# Office hours: when does a square hut become a wire?

**Problem.** A coherent Ge hut on Si(001) has fixed height $h=$ 2 nm and midline-to-midline sides $s\le t$. Assumed model parameters are misfit strain $\varepsilon=$ 0.04, facet slope $\tan\theta=1/$5 and edge cost $\Gamma=$ 0.2 J/m² (energy per perimeter length and height). Compiled constants $(C_{11},C_{12})$ are (129, 48) GPa for Ge (Råsander 2015); $(C_{11},C_{12},C_{44})$ are (165.64, 63.94, 79.51) GPa for Si (Oses 2018). Find the optimal side $a_0$, the side at which the square becomes unstable, and the shape at area $st=A=($140 nm$)^2$.

**Student:** Where does elasticity favour a shape?

**Lecturer:** At the edges. Take shallow facets of width $w=h\cot\theta\ll s$ on an isotropic half-space. With film stress $\sigma$ and height profile $\eta(x)$, the line-force response gives a relaxation energy per edge length
$$W=c\iint \eta'(x)\eta'(x')\ln|x-x'|\,dx\,dx',\quad c=\frac{\sigma^2(1-\nu)}{2\pi\mu}.$$
Each facet contributes $h^2(\ln w-3/2)$ to the integral; the opposite pair contributes $-2h^2\ln s$ to leading order. Thus
$$W=-2ch^2\ln\frac{s}{\phi h},\quad \phi=e^{-3/2}\cot\theta.$$
The model applies this to both edge pairs and omits corner terms. Adding $2(s+t)h\Gamma$, dividing by $V=hst$ and dropping shape-independent terms,
$$\frac EV=2[f(s)+f(t)],\quad f(s)=\frac1s\left[\Gamma-ch\ln\frac{s}{\phi h}\right].$$
Then $f'(s)=(ch/s^2)\ln(s/a_0)$, so $f$ has its minimum at
$$a_0=e\,\phi h\,e^{\Gamma/(ch)}.$$

**Student:** Then the square must fail as soon as $s>a_0$.

**Lecturer:** No: at fixed area, shortening one side lengthens the other. Put $s=\sqrt A\,e^{-u}$, $t=\sqrt A\,e^{u}$ and $\Lambda=\ln(\sqrt A/a_0)$:
$$\frac EV=\frac{4ch}{\sqrt A}\left[u\sinh u-(1+\Lambda)\cosh u\right].$$
The bracket's curvature at $u=0$ is $1-\Lambda$. The square is therefore unstable for $\sqrt A>e\,a_0$.

**Student:** What stops the elongation?

**Lecturer:** For $u>0$, the energy is stationary when $u\coth u=\Lambda$. The left side rises steadily from 1, so beyond threshold there is one such solution, a minimum. Substitution gives
$$s=a_0\exp\frac{2u}{e^{2u}-1},\quad t=s\,e^{2u}.$$

**Student:** So the hut gets *narrower* as its area grows?

**Lecturer:** Yes, from $e\,a_0$ at threshold towards $a_0$ at large area. Now the numbers.

For Ge, zero normal stress gives
$$\sigma=\left(C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}\right)\varepsilon=$$
5.65 GPa. For the half-space, use Voigt averages of Si:

- $\mu=(C_{11}-C_{12}+3C_{44})/5=$ 68.0 GPa
- $\kappa=(C_{11}+2C_{12})/3=$ 97.8 GPa
- $\nu=(3\kappa-2\mu)/(6\kappa+2\mu)=$ 0.218

Hence $c=$ 5.84 × 10⁷ J/m³, $ch=$ 0.117 J/m² and $\phi=$ 1.12.

| Model result | Value |
|---|---|
| Optimal side $a_0$ | 33.6 nm |
| Instability side $e\,a_0$ | 91.3 nm |
| $u$ at the stated area | 1.18 |
| Width $s$ | 42.9 nm |
| Length $t$ | 457 nm |

**Student:** The stated area exceeds the threshold, so the square loses.

**Lecturer:** And the minimum is a wire with $t/s=$ 10.6.

$\sqrt A$ sets the sides $s$ and $t$ of minimum energy, plotted here on a logarithmic scale for fixed $h=$ 2 nm, $\varepsilon=$ 0.04, $\tan\theta=1/$5 and $\Gamma=$ 0.2 J/m², with the elastic constants above. Up to $\sqrt A=e\,a_0$ both sides follow the square. Beyond it they split: the length climbs steeply while the width falls back towards $a_0$, and the square continues only as an unstable shape.

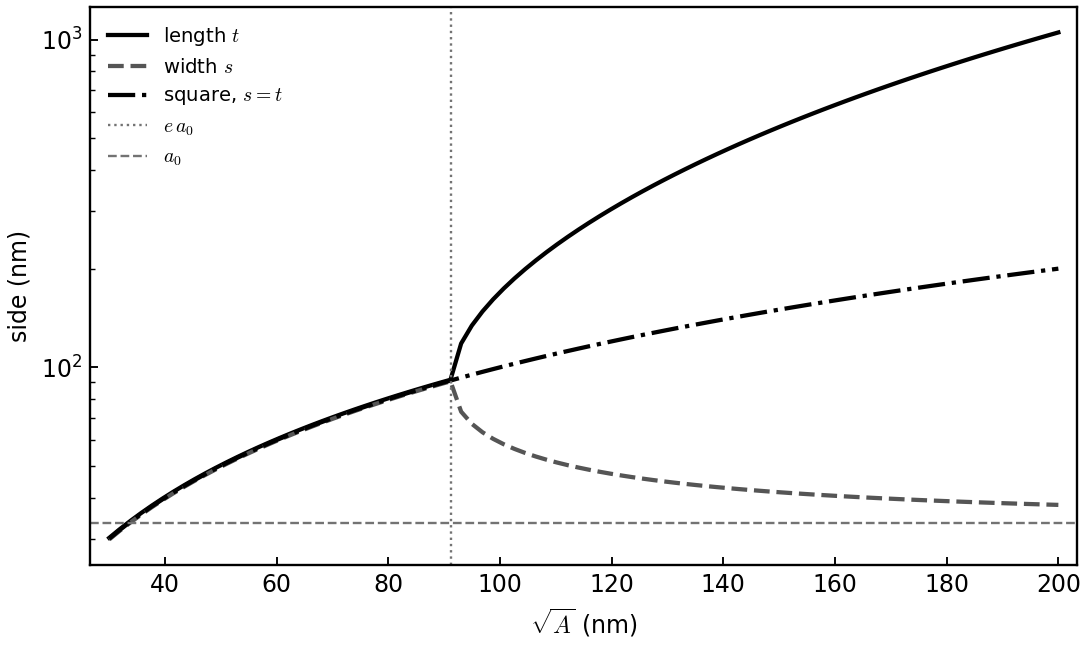

